**Wrong draft and repair: the silicon-to-amplifier taper**

Dear colleague,

The draft taper design in the first section below is wrong: it promises too little leftover power in the silicon. The model comes first, because the draft and the repair share it.

A III-V amplifier coupon is transfer-printed over a thick silicon guide, and light must pass from the silicon up into the coupon. Let $a$ and $b$ be the amplitudes in silicon and III-V, normalised so that $|a|^2+|b|^2=1$. With time factor $e^{i\omega t}$ and the mean propagation phase removed,

$$a'=-i\delta a-i\kappa b,\qquad b'=-i\kappa a+i\delta b,\qquad \delta=\tfrac12(\beta_{\rm Si}-\beta_{\rm III\text{-}V}).$$

A prime means $d/dz$. The premises are:

- The coupling $\kappa>0$ is constant under the coupon and zero outside it.
- The amplifier is biased to transparency, so there is neither gain nor loss.
- Reflection and radiation at the coupon ends are left out.
- The light arrives in the silicon: $a=1$, $b=0$.

For the model I assume $\kappa=$ 0.04 µm⁻¹ and a geometry that can sweep $\delta$ from $+\delta_m$ to $-\delta_m$, with an assumed $\delta_m=$ 0.2 µm⁻¹. The tolerated stray supermode power is $\varepsilon=$ 0.01.

## The wrong draft

> **Wrong from here to the end of this quotation.**
>
> 1. Uniform adiabaticity gives $\delta=\kappa\cot2\theta$ with $\cos2\theta=1-2z/L$ and $L=1/(\kappa\sqrt\varepsilon)$.
> 2. Our taper runs from $\theta=0$ to $\theta=\pi/2$, so the silicon mode is a pure supermode at the entrance, and the same supermode is pure III-V at the exit.
> 3. The power left in the silicon is therefore the stray supermode power, at most $\varepsilon$.
>
> Answer: a length of 250 µm, with at most 0.01 of the power left in the silicon.

## The symptom

The answer does not contain $\delta_m$. Write the profile of line 1 in terms of $z$:

$$\delta(z)=\kappa\,\frac{1-2z/L}{2\sqrt{(z/L)(1-z/L)}}.$$

It tends to $+\infty$ at $z=0$ and to $-\infty$ at $z=L$. Our geometry stops at $\pm\delta_m$, so it cannot follow this profile to either end.

## The faulty line

Line 2 is the fault. The angles $0$ and $\pi/2$ require infinite mismatch. The taper we can make starts at $\theta_0$ and ends at $\pi/2-\theta_0$, where

$$\cot2\theta_0=r,\qquad r=\frac{\delta_m}{\kappa}.$$

At $\theta_0>0$ the silicon mode is a mixture of both supermodes. Line 1 holds for the ideal, untruncated taper, as the derivation now shows.

## The mended derivation

**Supermodes.** Put $S=\sqrt{\delta^2+\kappa^2}$, so that $\delta=S\cos2\theta$ and $\kappa=S\sin2\theta$. Define supermode amplitudes by

$$a=c_+\cos\theta-c_-\sin\theta,\qquad b=c_+\sin\theta+c_-\cos\theta.$$

Substitution into the coupled equations gives

$$c_+'=-iSc_++\theta'c_-,\qquad c_-'=iSc_--\theta'c_+.$$

The rotation rate $\theta'$ feeds the stray supermode, and $S$ sets the phase rate that opposes it.

**Uniform adiabaticity.** Hold $\theta'/S=g$ constant and use the phase $s=\int S\,dz$, counted from the entrance. The equations then have constant coefficients. With $\nu=\sqrt{1+g^2}$, their solution is

$$c_+(s)=\Big(\cos\nu s-\tfrac{i}{\nu}\sin\nu s\Big)c_+(0)+\tfrac{g}{\nu}\sin\nu s\;c_-(0),$$

$$c_-(s)=-\tfrac{g}{\nu}\sin\nu s\;c_+(0)+\Big(\cos\nu s+\tfrac{i}{\nu}\sin\nu s\Big)c_-(0).$$

If the launch is a pure supermode, $c_-(0)=0$, the stray power is at most $g^2/(1+g^2)$. Setting this equal to $\varepsilon$ gives $g=\sqrt{\varepsilon/(1-\varepsilon)}$, which reduces to $g=\sqrt\varepsilon$ at leading order for $\varepsilon\ll1$. I use $g=\sqrt\varepsilon$ from here on; the stray power then stays below $\varepsilon$.

**Profile and length.** Since $S=\kappa/\sin2\theta$, the condition $\theta'=\sqrt\varepsilon\,S$ reads

$$\sin2\theta\;\theta'=\kappa\sqrt\varepsilon.$$

Integration from $\theta=0$ at $z=0$ gives $\cos2\theta=1-2\kappa\sqrt\varepsilon\,z$. The angle reaches $\pi/2$ at $L=1/(\kappa\sqrt\varepsilon)$, which is line 1. Any taper that obeys $|\theta'|\le\sqrt\varepsilon\,S$ with the same $\kappa$ needs $dz\ge|d\theta|/(\sqrt\varepsilon\,S)$ for each step in angle. The uniform taper takes the equality throughout, so it is the shortest under that rule.

**Truncation.** Between the reachable angles the same integration gives

$$L_t=\frac{\cos2\theta_0}{\kappa\sqrt\varepsilon}=\frac{1}{\kappa\sqrt\varepsilon}\,\frac{r}{\sqrt{1+r^2}}.$$

**Power left in the silicon.** The launch $a=1$, $b=0$ means $c_+(0)=\cos\theta_0$ and $c_-(0)=-\sin\theta_0$. At the exit angle $\pi/2-\theta_0$ the silicon amplitude is

$$a_{\rm out}=c_+\sin\theta_0-c_-\cos\theta_0.$$

Insert the solution. The imaginary terms cancel, leaving

$$a_{\rm out}=\sin2\theta_0\cos\nu s_t+\frac{g}{\nu}\cos2\theta_0\sin\nu s_t,\qquad s_t=\frac{\pi/2-2\theta_0}{g}.$$

A sum $A\cos x+B\sin x$ with real $A$ and $B$ has a square of at most $A^2+B^2$. With $g^2=\varepsilon$ and $\sin^22\theta_0=1/(1+r^2)$, this gives

$$\boxed{\;|a_{\rm out}|^2\le P_{\max}=\frac{1}{1+\varepsilon}\left(\varepsilon+\frac{1}{1+r^2}\right)\;}$$

The second term in the bracket is what the draft lost. It vanishes for $r\to\infty$. For $r\to0$ the bound becomes 1, as it must: $L_t$ shrinks to zero and all the light stays in the silicon.

## The size of the error

For our model coupon, $r=$ 5. The profile reaches $\delta_m$ at a distance of 2.43 µm from each ideal end, and those two pieces are cut away.

| Quantity | Wrong draft | Mended |
|---|---|---|
| Taper length (µm) | 250.0 | 245.1 |
| Upper bound on power left in silicon | 0.01 | 0.0480 |
| Power left at the actual phase $\nu s_t$ | none given | 0.0245 |

The power left in the silicon is more than twice the draft's limit, and the phase-independent bound is more than four times that limit.

How much power can stay in the silicon as the mismatch sweep widens? The plot shows the bound $P_{\max}$ and the power at the actual phase against $\delta_m$, with $\kappa=$ 0.04 µm⁻¹ and $\varepsilon=$ 0.01 held fixed. The bound falls steadily but stays above the draft's limit over the whole range shown, whereas the power at the actual phase drops below that limit for the wider sweeps.

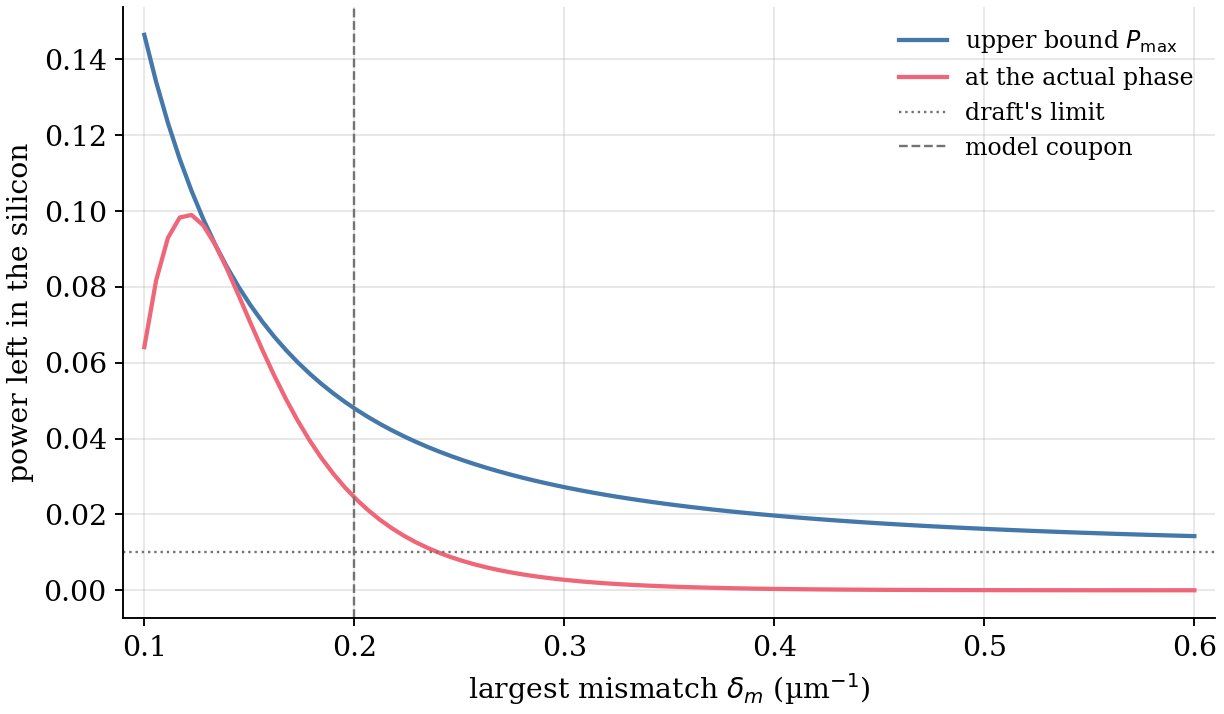

At fixed $\kappa$ and $\delta_m$, a longer taper does not cure the bound. Lengthening lowers $\varepsilon$, but $P_{\max}$ stays above $1/(1+r^2)=$ 0.0385. At fixed $\kappa$, the cure is a wider mismatch sweep. For a guaranteed leftover of at most $P$, with $\varepsilon/(1+\varepsilon)<P<1$, the boxed result requires

$$\delta_m\ge\kappa\sqrt{\frac1q-1},\qquad q=P(1+\varepsilon)-\varepsilon.$$

If you set $P=$ 0.02 and keep $\kappa$ and $\varepsilon$ as above, the geometry must reach $\delta_m=$ 0.394 µm⁻¹ at both ends, and the taper between those ends is 248.7 µm long.